First hard breakdown: inferring the hard fraction from failure counts

Model. At constant stress, breakdown spots in a device appear as a Poisson process with mean number m = (t/τ)^β. Earlier spots leave the rate unchanged. Each spot is hard with constant probability p, independently of its time and of the other spots. Devices are identical and independent.

Thinning law. The probability of no spot by time t is e^(−m), so the first breakdown is Weibull with slope β and scale τ. Given j spots, none is hard with probability (1 − p)^j. Summing over j ≥ 0, the probability of no hard spot is

S = Σ e^(−m) m^j (1 − p)^j/j! = e^(−pm) = exp[−(t/τ_h)^β],

τ_h = τ p^(−1/β).

The first hard breakdown is Weibull with the same slope and, for 0 < p < 1, a longer scale. Since τ and p enter S through τ_h, hard failures alone cannot separate them.

Problem. Four separate batches, each of n = 1000 devices with a model HfO₂ gate stack, receive the same stress and are inspected once. The counts are made for this exercise; the times are taken as error-free.

Batch 1: t₁ = 20 s, k₁ = 134 devices with any breakdown
Batch 2: t₂ = 150 s, k₂ = 805 with any breakdown
Batch 3: t₃ = 600 s, k₃ = 574 with a hard breakdown
Batch 4: t₄ = 100 s, k₄ = 98 with a hard breakdown

From batches 1–3 find β, τ, p, τ_h and the time t_q at which a fraction q = 0.0001 has failed hard, with standard errors. Test the common slope with batch 4.

Inversion. Estimate each failure probability by F = k/n and define W = ln[−ln(1 − F)]. The model gives W = β ln(t/τ) for any breakdown and W = ln p + β ln(t/τ) for hard breakdown. With L = ln(t₂/t₁) and λ = ln(t₃/t₂)/L,

β = (W₂ − W₁)/L,
ln(τ/t₂) = −W₂/β,
ln p = W₃ + λW₁ − (1 + λ)W₂,
ln(t_q/t₃) = (W_q − W₃)/β.

Here W_q is W at F = q; setting W_q = 0 gives τ_h.

Errors, to first order. Counts are binomial, so var F = F(1 − F)/n. Since dW/dF = −1/[(1 − F) ln(1 − F)], the variance of W is

σ² = F/[n(1 − F) ln²(1 − F)].

Evaluated at the observed fractions:

W₁ = -1.939 ± 0.086
W₂ = 0.491 ± 0.039
W₃ = -0.159 ± 0.043
W₄ = -2.272 ± 0.101

Differentiate the inversion, with u = W₂/(W₂ − W₁):

δβ = (δW₂ − δW₁)/L,
δln τ = −[u δW₁ + (1 − u) δW₂]/β,
δln p = δW₃ + λ δW₁ − (1 + λ) δW₂,
δln t_q = −[δW₃ + (W_q − W₃) δβ/β]/β.

The batches are independent, and β does not involve batch 3, so variances add:

σ_β² = (σ₁² + σ₂²)/L²,
var ln τ = [u²σ₁² + (1 − u)²σ₂²]/β²,
var ln p = σ₃² + λ²σ₁² + (1 + λ)²σ₂²,
var ln t_q = [σ₃² + (W_q − W₃)²σ_β²/β²]/β².

Results for the model stack.

β = 1.21 ± 0.05
τ = 99.8 ± 3.0 s
p = 0.098 ± 0.010
τ_h = 684 ± 25 s

Every quantile of the first hard breakdown lies later than that of the first breakdown by the factor p^(−1/β) = 6.9.

The projection gives t_q = 0.33 s, with standard error 0.30 in ln t_q, against 0.036 in ln τ_h. The σ₃ term dominates the error of τ_h; the slope term, amplified by W_q − W₃, dominates that of t_q.

Slope test. The hard counts give their own slope,

β_h = (W₃ − W₄)/ln(t₃/t₄) = 1.18,

with standard error √(σ₃² + σ₄²)/ln(t₃/t₄) = 0.06. As β and β_h come from different batches, their variances add. The difference β − β_h = 0.027 ± 0.077 is within one standard error of zero, consistent with the thinning law.

Compared with the hard-breakdown line fixed by batches 1–3 alone, batch 4 lies only 0.048 higher in W, within its own standard error of 0.101. The plot shows W against t on a logarithmic axis, where the lines for any breakdown and for hard breakdown share the slope β = 1.21 and are separated vertically by −ln p = 2.32. They cross W = 0 at τ = 99.8 s and τ_h = 684 s, respectively.

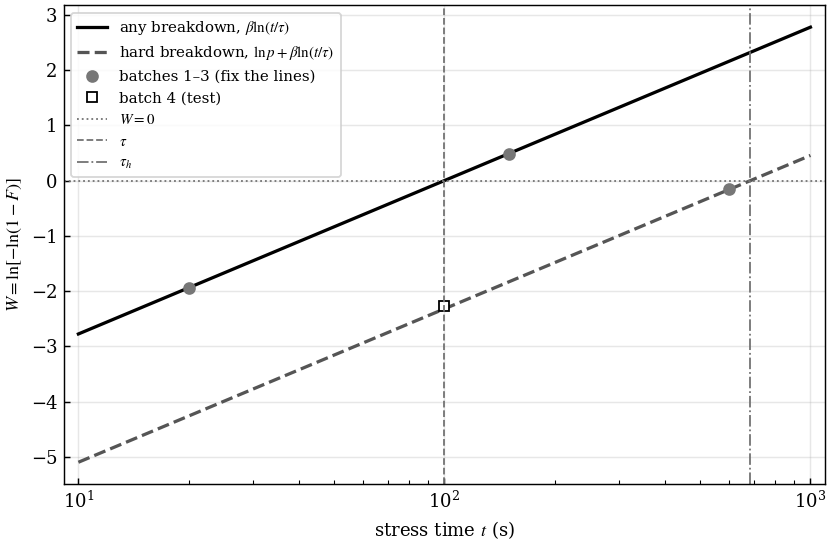

